# How deep does hydrogen passivate carbon-doped GaAs while a CH4/H2 plasma etches it?

**Question.** I etch carbon-doped GaAs in a CH4/H2 plasma. In my model, hydrogen enters through the etched surface, diffuses inwards and binds to the carbon acceptors, which are then electrically inactive. Meanwhile the etch removes passivated material from the top. One process makes the inactive layer thicker and the other makes it thinner.

Suppose the acceptors have density $N_A$ and do not move, the surface holds a hydrogen concentration $C_s$ and recedes at speed $v$, and hydrogen diffuses with coefficient $D$. What steady thickness does the passivated layer have? Does a layer that starts from nothing really reach it, and how much material must I etch before it does?

---

**Answer.** The steady passivated depth, measured from the momentary surface, is

$$L_\infty=\frac{D}{v}\,\ln\!\left(1+\frac{C_s}{N_A}\right),$$

where $C_s$ counts the *free* hydrogen just below the surface and leaves out the hydrogen bound to acceptors. A layer that starts with zero thickness grows monotonically towards $L_\infty$. The derivation below also gives a bound on how far it still has to go after a given etched thickness.

## Premises

1. The problem is one-dimensional. The coordinate $z$ is fixed to the crystal and points into it. The surface lies at $z=vt$ with constant $v>0$.
2. The acceptors are immobile and have uniform density $N_A$. Each binds one hydrogen atom, permanently and at once. A sharp front at $z=f(t)$ therefore separates a region where every acceptor is occupied from a region that contains no hydrogen.
3. Free hydrogen, of concentration $c$, obeys Fick's law with constant $D$. There is no drift in an electric field, and there are no traps or reactions besides the acceptors.
4. The plasma holds $c=C_s>0$ at the surface. The total hydrogen concentration just below the surface is thus $C_s+N_A$.
5. At $t=0$ the crystal contains no hydrogen. For $t>0$ the passivated depth $L(t)=f(t)-vt$ is positive, with $L(t)\to0$ as $t\to0$. The solution is smooth up to the front for $t>0$, and $0\le c\le C_s$.

## Step 1: equations in the frame of the surface

Behind the front all acceptors are occupied, so free hydrogen there diffuses without loss: $\partial c/\partial t=D\,\partial^2c/\partial z^2$ at fixed $z$.

Let $x=z-vt$ be the depth below the momentary surface. A time derivative at fixed $z$ becomes $\partial_t-v\,\partial_x$, so

$$c_t=D\,c_{xx}+v\,c_x,\qquad 0<x<L(t). \tag{1}$$

The subscripts $t$ and $x$ denote partial derivatives. The boundary values are

$$c(0,t)=C_s,\qquad c(L(t),t)=0. \tag{2}$$

The second one holds because free hydrogen that meets an empty acceptor is captured at once.

One more condition fixes the motion of the front. In a time $dt$ the front advances through the crystal by $f'\,dt$ and must fill $N_A f'\,dt$ acceptors per unit area. The hydrogen for this arrives by diffusion, with flux $-D\,c_x$ relative to the crystal. No free hydrogen is stored at the front, since $c=0$ there. With $f'=v+L'$,

$$-D\,c_x(L,t)=N_A\,(v+L'). \tag{3}$$

The speed on the right is the front's speed through the crystal, because the acceptors are at rest in the crystal.

## Step 2: the steady depth

In a steady state $c_t=0$ and $L'=0$. Equation (1) becomes $D\,c''+v\,c'=0$, and one integration gives

$$D\,c'+v\,c=K .$$

The constant follows at the front, where $c=0$ and, by (3), $D\,c'=-N_Av$. Hence $K=-N_Av$, and

$$-D\,\frac{dc}{dx}=v\,(c+N_A). \tag{4}$$

Since $c+N_A>0$, the concentration falls steadily with depth and the variables can be separated. Depth runs from $0$ to $L_\infty$ while $c$ runs from $C_s$ to $0$:

$$L_\infty=\frac{D}{v}\int_0^{C_s}\frac{dc}{c+N_A}
=\frac{D}{v}\,\ln\!\left(1+\frac{C_s}{N_A}\right). \tag{5}$$

Each step determines its outcome uniquely, so there is one steady state. Integrating (4) from the surface to a general depth gives its profile,

$$c_\infty(x)+N_A=(C_s+N_A)\,e^{-vx/D},\qquad 0\le x\le L_\infty. \tag{6}$$

The left side is the total hydrogen concentration, free plus bound. At $x=L_\infty$ the exponential equals $N_A/(C_s+N_A)$, so the total is $N_A$ and the free part vanishes, as (2) requires.

The hydrogen budget closes as well. By (4), the flux entering the crystal at the surface is $v(C_s+N_A)$. The etch removes material with total hydrogen concentration $C_s+N_A$ at speed $v$, which carries away the same amount.

## Step 3: the layer grows and stays below the steady depth

To show that $L(t)$ reaches $L_\infty$, I first compare two solutions of (1)–(3).

**Ordering.** Let $(c_1,L_1)$ start with $L_1(0)=0$, and let $(c_2,L_2)$ start with $L_2(0)>0$ and a continuous, non-negative profile that satisfies (2). Then $L_1(t)<L_2(t)$ at all later times, and $c_1\le c_2$ throughout the thinner layer.

*Proof.* Suppose the fronts meet for the first time at $t_0>0$. Consider $d=c_2-c_1$ on $0<x<L_1(t)$ for $0<t\le t_0$.

- The difference $d$ obeys the linear equation (1).
- At $x=0$ it vanishes.
- At $x=L_1(t)$ with $t<t_0$ it equals $c_2(L_1,t)$. This is positive, because the strong maximum principle makes $c_2$ positive inside its own layer.
- Near the starting corner $x=0$, $t=0$, $c_2$ tends to $C_s$ while $c_1\le C_s$, so $d$ has no negative limit there.

The strong maximum principle then gives $d>0$ inside the layer up to and including $t_0$. At $t_0$ the fronts coincide and $d=0$ at their common position. Hopf's boundary lemma gives $d_x<0$ at that point. Subtracting condition (3) for the two solutions yields

$$N_A\,(L_2'-L_1')=-D\,d_x>0\quad\text{at }t_0 .$$

But $L_2-L_1$ was positive before $t_0$ and is zero at $t_0$, so its derivative there cannot be positive. This contradiction shows that the fronts never meet. The maximum principle on the same region then gives $c_1\le c_2$ for all times. $\square$

Two choices of the second solution are useful.

- **The steady state.** It gives $L(t)<L_\infty$ and $c(x,t)\le c_\infty(x)$.
- **The same solution, later by a time $a>0$.** It gives $L(t)<L(t+a)$ and $c(x,t)\le c(x,t+a)$.

The depth therefore increases at all times and remains below $L_\infty$. It has a limit, which the next step identifies.

## Step 4: the limit is the steady depth

Define the weight

$$w(x)=e^{vx/D}-1,$$

which satisfies $D\,w''=v\,w'$, $w(0)=0$ and $w'(0)=v/D$. By (5), $w(L_\infty)=C_s/N_A$. Now weight the total hydrogen in the layer with it:

$$G(t)=\int_0^{L(t)}w(x)\,\bigl[c(x,t)+N_A\bigr]\,dx .$$

Differentiate, using $c(L,t)=0$ in the contribution of the moving limit:

$$G'=\int_0^{L}w\,(D\,c_{xx}+v\,c_x)\,dx+N_A\,w(L)\,L'. \tag{7}$$

Integration by parts turns the integral into

$$\Bigl[D\,w\,c_x-D\,w'\,c+v\,w\,c\Bigr]_0^{L}+\int_0^{L}c\,(D\,w''-v\,w')\,dx .$$

The remaining integral vanishes by the choice of $w$. At the upper limit $c=0$ leaves $D\,w(L)\,c_x(L,t)$. At the lower limit $w=0$ leaves $+D\,w'(0)\,C_s=v\,C_s$. With (3) for the gradient at the front,

$$G'=v\,C_s-N_A\,w(L)\,(v+L')+N_A\,w(L)\,L' .$$

The terms with $L'$ cancel, and

$$G'=v\,C_s\left[1-\frac{w(L(t))}{w(L_\infty)}\right]. \tag{8}$$

Suppose $L(t)$ tended to a limit below $L_\infty$. The bracket in (8) would then stay above a fixed positive number, and $G$ would grow without bound. But $L<L_\infty$ and $c\le C_s$ give

$$G\le (C_s+N_A)\int_0^{L_\infty}w\,dx,$$

which is finite. Hence $L(t)\to L_\infty$, and the steady depth (5) is reached as a limit from below.

## Step 5: how much must be etched first

Equation (8) also yields a settling time. Call the bracket in it the shortfall $q(t)$, and define

$$\tau=\int_0^\infty q(t)\,dt=\frac{G(\infty)-G(0)}{v\,C_s}.$$

Here $G(0)=0$, because the layer starts with zero thickness.

For $G(\infty)$ the limiting profile is needed. By Step 3, $c(x,t)$ increases with time and is bounded by $c_\infty(x)$, so it converges at each $x$. Multiply (1) by a smooth function that vanishes near both ends of $0<x<L_\infty$, integrate over $x$ and over one unit of time, and move the space derivatives onto that function. At late times the change of the weighted concentration over the unit of time tends to zero. The limit therefore solves the steady equation $D\,c''+v\,c'=0$. It lies between $c(x,t)$ at any fixed time and $c_\infty(x)$, which fixes its value $C_s$ at the surface. It also lies between $0$ and $c_\infty(x)$, which fixes its value $0$ at $L_\infty$. The limit is thus $c_\infty$, and (6) gives

$$G(\infty)=(C_s+N_A)\int_0^{L_\infty}\bigl(1-e^{-vx/D}\bigr)\,dx
=(C_s+N_A)\left[L_\infty-\frac{D}{v}\bigl(1-e^{-vL_\infty/D}\bigr)\right].$$

With $r=C_s/N_A$, one has $L_\infty=(D/v)\ln(1+r)$ and $1-e^{-vL_\infty/D}=r/(1+r)$. Dividing by $vC_s$ gives

$$\tau=\frac{D}{v^2}\,\frac{(1+r)\ln(1+r)-r}{r}. \tag{9}$$

This time bounds the actual depth. Since $L$ increases, $q$ decreases, so $t\,q(t)\le\int_0^t q\,dt'\le\tau$. The weight $w$ is convex with $w(0)=0$, so $w(L)/w(L_\infty)\le L/L_\infty$, and therefore $1-L/L_\infty\le q$. Together with Step 3, and with $h=vt$ for the etched thickness,

$$L_\infty\left(1-\frac{v\tau}{h}\right)\le L<L_\infty. \tag{10}$$

From (5) and (9),

$$\frac{v\tau}{L_\infty}=1+\frac1r-\frac1{\ln(1+r)}<1,$$

because $\ln(1+r)<r$ for $r>0$. Thus, once the etch has removed ten times $L_\infty$, the passivated depth exceeds nine tenths of $L_\infty$, whatever the values of $D$, $v$, $C_s$ and $N_A$.

## What the formula says about the etch

At fixed $D$, $C_s$ and $N_A$, doubling the etch speed halves the steady depth.

The number of deactivated acceptors per unit area is

$$N_AL_\infty=\frac{D}{v}\,N_A\ln\!\left(1+\frac{C_s}{N_A}\right)<\frac{D\,C_s}{v},$$

again by $\ln(1+r)<r$. Heavier doping makes the passivated layer thinner, but at fixed $D$, $C_s$ and $v$ the inactive sheet density stays below $DC_s/v$ at every doping.

## Numerical illustration

Take a carbon-doped GaAs layer with $N_A=$ 10¹⁹ $\mathrm{cm^{-3}}$, etched in CH4/H2 at $v=$ 0.3 nm/s until $h=$ 2000 nm has been removed. The original layer is taken to be thicker than the etched and passivated depths together. For the hydrogen I use two assumed model parameters: a diffusion coefficient $D=$ 10⁻¹² $\mathrm{cm^2/s}$ and a free surface concentration $C_s=$ 2 × 10¹⁹ $\mathrm{cm^{-3}}$. The results below are therefore those of the model.

| Quantity | Expression | Value |
|---|---|---|
| Concentration ratio | $r=C_s/N_A$ | 2 |
| Diffusion length of the etch | $D/v$ | 333 nm |
| Steady passivated depth | $(D/v)\ln(1+r)$ | 366 nm |
| Settling time | $\tau$ from (9) | 720 s |
| Thickness etched in that time | $v\tau$ | 216 nm |
| Deactivated acceptors per area | $N_AL_\infty$ | 3.66 × 10¹⁴ $\mathrm{cm^{-2}}$ |

By (10), when 2000 nm have been removed the passivated depth lies between 327 nm and 366 nm. In this model, the etched surface of the GaAs is thus covered by a layer of that thickness in which every carbon acceptor is inactive.

The acceptor density $N_A$ is varied in the plot of the steady depth $L_\infty$, with $D=$ 10⁻¹² $\mathrm{cm^2/s}$ and $C_s=$ 2 × 10¹⁹ $\mathrm{cm^{-3}}$ held fixed. The three curves are for the etch speed of the example, half that speed and twice that speed. Heavier doping makes the passivated layer thinner, and at every doping a doubled etch speed halves its depth.

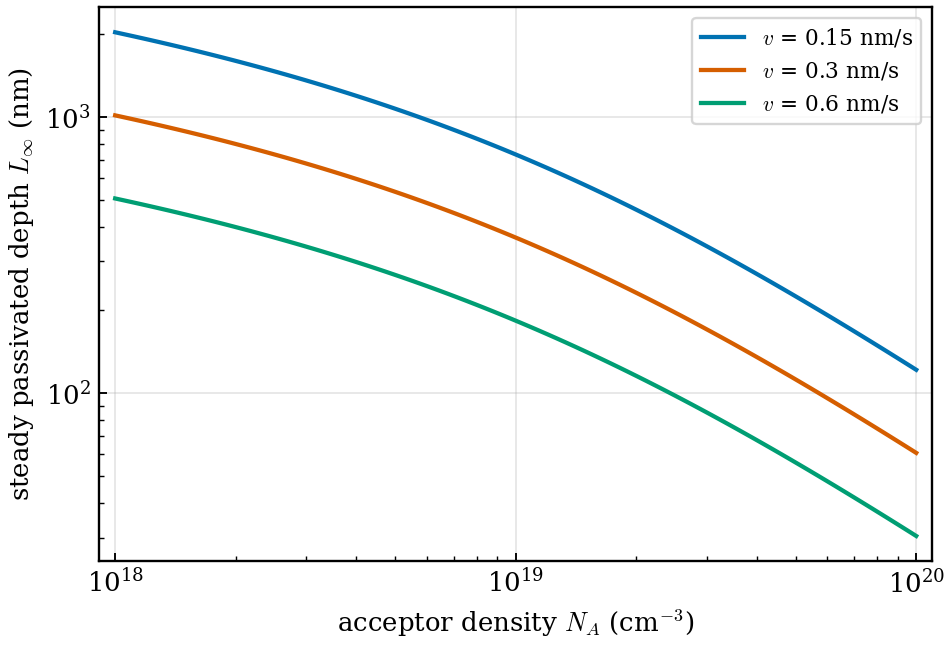

